\section*{Start-up voltage of a parametrically driven comb mirror}

A torsional mirror whose comb capacitance is largest at rest feels no electrostatic torque at zero angle. A switched voltage can still set it oscillating, because it modulates the stiffness. The threshold follows from solving the motion in each half of the drive period and joining the two solutions.

\subsection*{Premises and equation of motion}

The mirror is a rigid body with one angle $\theta$, moment of inertia $J$, linear damping coefficient $b$ and spring constant $k$. For small angles the capacitance is
\begin{equation}
C(\theta)=C_0-\frac{1}{2}C_2\theta^2,\qquad C_2>0 .
\end{equation}
An ideal source applies the voltage $V$ during one half of each drive period $T$ and zero during the other half. The drive frequency is $\Omega=2\pi/T$ in angular units.

At a prescribed voltage $v$ the electrostatic torque is the angular derivative of the co-energy $Cv^2/2$:
\begin{equation}
\tau=\frac{1}{2}v^2\frac{dC}{d\theta}=-\frac{1}{2}C_2v^2\theta .
\end{equation}
It is a restoring torque, so the voltage adds stiffness. Define
\begin{equation}
\omega_0=\sqrt{\frac{k}{J}},\qquad Q=\frac{J\omega_0}{b},\qquad \gamma=\frac{b}{2J}=\frac{\omega_0}{2Q},\qquad \varepsilon=\frac{C_2V^2}{2k}.
\end{equation}
Here $\varepsilon$ is the electrostatic stiffness of the on phase divided by the mechanical stiffness. Newton's law for rotation, divided by $J$, becomes
\begin{equation}
\ddot\theta+2\gamma\dot\theta+\omega_0^2\,[1+\varepsilon s(t)]\,\theta=0,
\label{eq:motion}
\end{equation}
with $s=1$ in the on phase and $s=0$ in the off phase. The state $\theta=0$ solves this equation at every voltage. Start-up means that a small disturbance grows.

\subsection*{Solution over one drive period}

Substitute $\theta=e^{-\gamma t}u$. The terms in $\dot u$ cancel, and in each phase $u$ obeys the equation of an undamped oscillator, $\ddot u+\omega^2u=0$, with
\begin{equation}
\omega_{\mathrm{on}}=\sqrt{\omega_0^2(1+\varepsilon)-\gamma^2},\qquad
\omega_{\mathrm{off}}=\sqrt{\omega_0^2-\gamma^2}.
\end{equation}
Both are real for $Q>1/2$. Over a half period, with $\varphi=\omega T/2$, the pair $(u,\dot u)$ is multiplied by
\begin{equation}
P(\omega)=\left(\begin{array}{cc}\cos\varphi & \omega^{-1}\sin\varphi\\ -\omega\sin\varphi & \cos\varphi\end{array}\right),\qquad \det P=1 .
\end{equation}
The torque jumps by a finite amount at each switching instant, so $u$ and $\dot u$ are continuous there. The matrix for a full period is therefore $M=P(\omega_{\mathrm{on}})P(\omega_{\mathrm{off}})$. Multiplying out gives its trace:
\begin{equation}
D=2\cos\varphi_{\mathrm{on}}\cos\varphi_{\mathrm{off}}
-\left(r+\frac{1}{r}\right)\sin\varphi_{\mathrm{on}}\sin\varphi_{\mathrm{off}},\qquad r=\frac{\omega_{\mathrm{on}}}{\omega_{\mathrm{off}}}.
\end{equation}
Set $\rho=(r+1/r)/2$, $S=\varphi_{\mathrm{on}}+\varphi_{\mathrm{off}}$ and $\Delta=\varphi_{\mathrm{on}}-\varphi_{\mathrm{off}}$. The product formulas for sines and cosines turn the trace into
\begin{equation}
D=(1+\rho)\cos S-(\rho-1)\cos\Delta .
\label{eq:trace}
\end{equation}

\subsection*{Criterion for growth}

Since $\det M=1$, the eigenvalues of $M$ are $\lambda$ and $1/\lambda$, with sum $D$. In one period the corresponding solutions for $\theta$ are multiplied by $e^{-\gamma T}\lambda$ and $e^{-\gamma T}/\lambda$. If $|D|\le 2$, both eigenvalues have modulus one and $\theta$ decays.

For $D<-2$ the eigenvalues are real and negative. Let $|\lambda|$ be the larger modulus. Growth requires $|\lambda|>e^{\gamma T}$. The function $y+1/y$ increases for $y>1$, so this is equivalent to
\begin{equation}
-D>2\cosh\gamma T .
\label{eq:growth}
\end{equation}
The negative multiplier reverses the sign of $\theta$ after each drive period. At threshold the motion repeats after two drive periods.

\subsection*{Leading order for high $Q$}

Write the drive frequency as
\begin{equation}
\Omega=2\omega_0(1+x).
\end{equation}
Let $Q$ grow while $Q\varepsilon$ and $Qx$ stay fixed, so that $\varepsilon$ and $x$ are of order $1/Q$. Each quantity in the growth criterion is then expanded.

First, $r=1+\varepsilon/2+O(Q^{-2})$, and therefore
\begin{equation}
\rho-1=\frac{(r-1)^2}{2r}=\frac{\varepsilon^2}{8}+O(Q^{-3}).
\end{equation}
Second, $S=\pi(\omega_{\mathrm{on}}+\omega_{\mathrm{off}})/\Omega=\pi+\sigma$ with
\begin{equation}
\sigma=\pi\left(\frac{\varepsilon}{4}-x\right)+O(Q^{-2}).
\end{equation}
Third, $\Delta=O(Q^{-1})$, so $\cos\Delta$ may be replaced by 1 in its product with $\rho-1$. Equation (\ref{eq:trace}) gives
\begin{equation}
-D=2+\frac{\varepsilon^2}{4}-\sigma^2+O(Q^{-3}).
\end{equation}
Fourth, $\gamma T=\pi/(2Q)+O(Q^{-2})$, hence
\begin{equation}
2\cosh\gamma T=2+\frac{\pi^2}{4Q^2}+O(Q^{-3}).
\end{equation}
Inserting both expansions into (\ref{eq:growth}) and multiplying the second-order terms by 4 yields
\begin{equation}
\varepsilon^2>\frac{\pi^2}{Q^2}+4\pi^2\left(x-\frac{\varepsilon}{4}\right)^2 .
\label{eq:tongue}
\end{equation}

The last term is a detuning penalty. It vanishes at $x=\varepsilon/4$, where the condition is $\varepsilon>\pi/Q$. With the definition of $\varepsilon$, the lowest start-up voltage $V_{\mathrm s}$ follows:
\begin{equation}
V^2>V_{\mathrm s}^2=\frac{2\pi k}{Q\,C_2}.
\label{eq:result}
\end{equation}

\subsection*{The drive frequency that belongs to this voltage}

The time-averaged stiffness is $k+C_2V^2/4=k(1+\varepsilon/2)$. Its natural frequency is $\omega_0(1+\varepsilon/4)$ to first order. The condition $x=\varepsilon/4$ therefore means driving at twice the natural frequency of the mirror with its mean electrostatic stiffness included. At threshold this is
\begin{equation}
\Omega_{\mathrm s}=2\omega_0\left(1+\frac{\pi}{4Q}\right).
\end{equation}

The shift matters. Setting $x=0$, a drive at exactly twice the unbiased frequency, turns (\ref{eq:tongue}) into $\varepsilon^2(1-\pi^2/4)>\pi^2/Q^2$. The left side is negative for every nonzero $\varepsilon$, so at this order no voltage starts the mirror at that frequency.

For $V>V_{\mathrm s}$, insert $\varepsilon=\pi V^2/(QV_{\mathrm s}^2)$ into (\ref{eq:tongue}) and solve for $x$. Start-up occurs between the limits
\begin{equation}
x_\pm=\frac{\pi}{4Q}\frac{V^2}{V_{\mathrm s}^2}\pm\frac{1}{2Q}\sqrt{\frac{V^4}{V_{\mathrm s}^4}-1}.
\label{eq:window}
\end{equation}

\subsection*{A threshold without the high-$Q$ expansion}

At the drive frequency $\Omega=\omega_{\mathrm{on}}+\omega_{\mathrm{off}}$ one has $S=\pi$, and (\ref{eq:growth}) reads
\begin{equation}
(\rho-1)(1+\cos\Delta)>2(\cosh\gamma T-1).
\end{equation}
Use $1+\cos\Delta=2\cos^2(\Delta/2)$ and $\cosh\gamma T-1=2\sinh^2(\gamma T/2)$. Here $\Delta/2=(\pi/2)(r-1)/(r+1)$ lies between 0 and $\pi/2$, so both square roots can be taken as positive:
\begin{equation}
\frac{r-1}{2\sqrt r}\,\cos\frac{\Delta}{2}>\sinh\frac{\gamma T}{2}.
\label{eq:closed}
\end{equation}
This condition contains no expansion in $1/Q$ and gives a numerical check of (\ref{eq:result}).

\subsection*{Numerical illustration}

Consider a model silicon scanner in air with a mirror diameter $d=1$ mm, an unbiased natural frequency $f_0=\omega_0/(2\pi)=20$ kHz and $Q=200$. The moving part is modelled as a thin uniform disc of assumed mass $m=0.1$ mg, turning about a diameter. The assumed capacitance curvature is $C_2=1000$ pF/rad$^2$. The voltages below are results of this model.

The moment of inertia and the spring constant are
\begin{equation}
J=\frac{md^2}{16}=6.25\ \mu\mathrm{g\,mm^2},\qquad
k=J(2\pi f_0)^2=98.7\ \mu\mathrm{N\,m/rad}.
\end{equation}
Equation (\ref{eq:result}) then gives
\begin{equation}
V_{\mathrm s}=\sqrt{\frac{2\pi k}{QC_2}}=55.68\ \mathrm{V}.
\end{equation}
At this voltage the relative stiffness modulation is $\varepsilon=\pi/Q=0.0157$, and the matching drive frequency is $\Omega_{\mathrm s}/(2\pi)=40.157$ kHz. Solving (\ref{eq:closed}) as an equality gives a threshold of 55.79 V, which exceeds the leading-order value by 0.20 percent.

At $V=1.1\,V_{\mathrm s}$, equation (\ref{eq:window}) places the start-up window between 40.122 kHz and 40.258 kHz. A drive at exactly $2f_0=40.000$ kHz lies below this window, and the mirror stays at rest at that voltage.

The voltage ratio $V/V_{\mathrm s}$ is varied in the figure at fixed $Q=200$ and $f_0=20$ kHz, and the two curves are the limits of the start-up window from equation (\ref{eq:window}). They separate from a common point at $V=V_{\mathrm s}$, and the mirror starts at drive frequencies between them. Both limits stay above $2f_0$ over the whole plotted range.

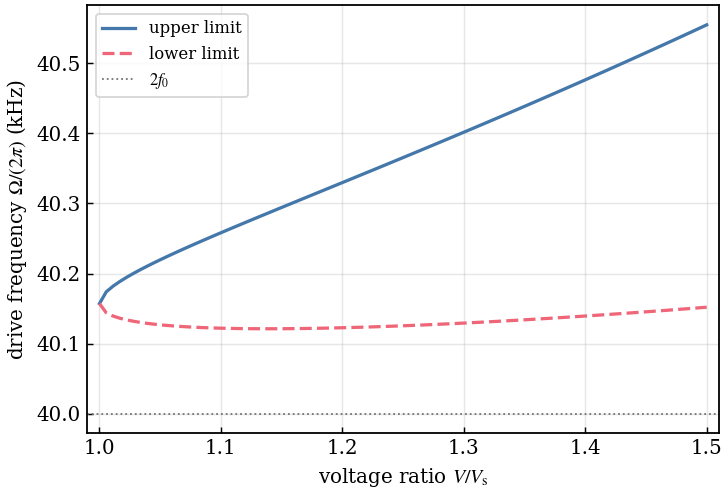

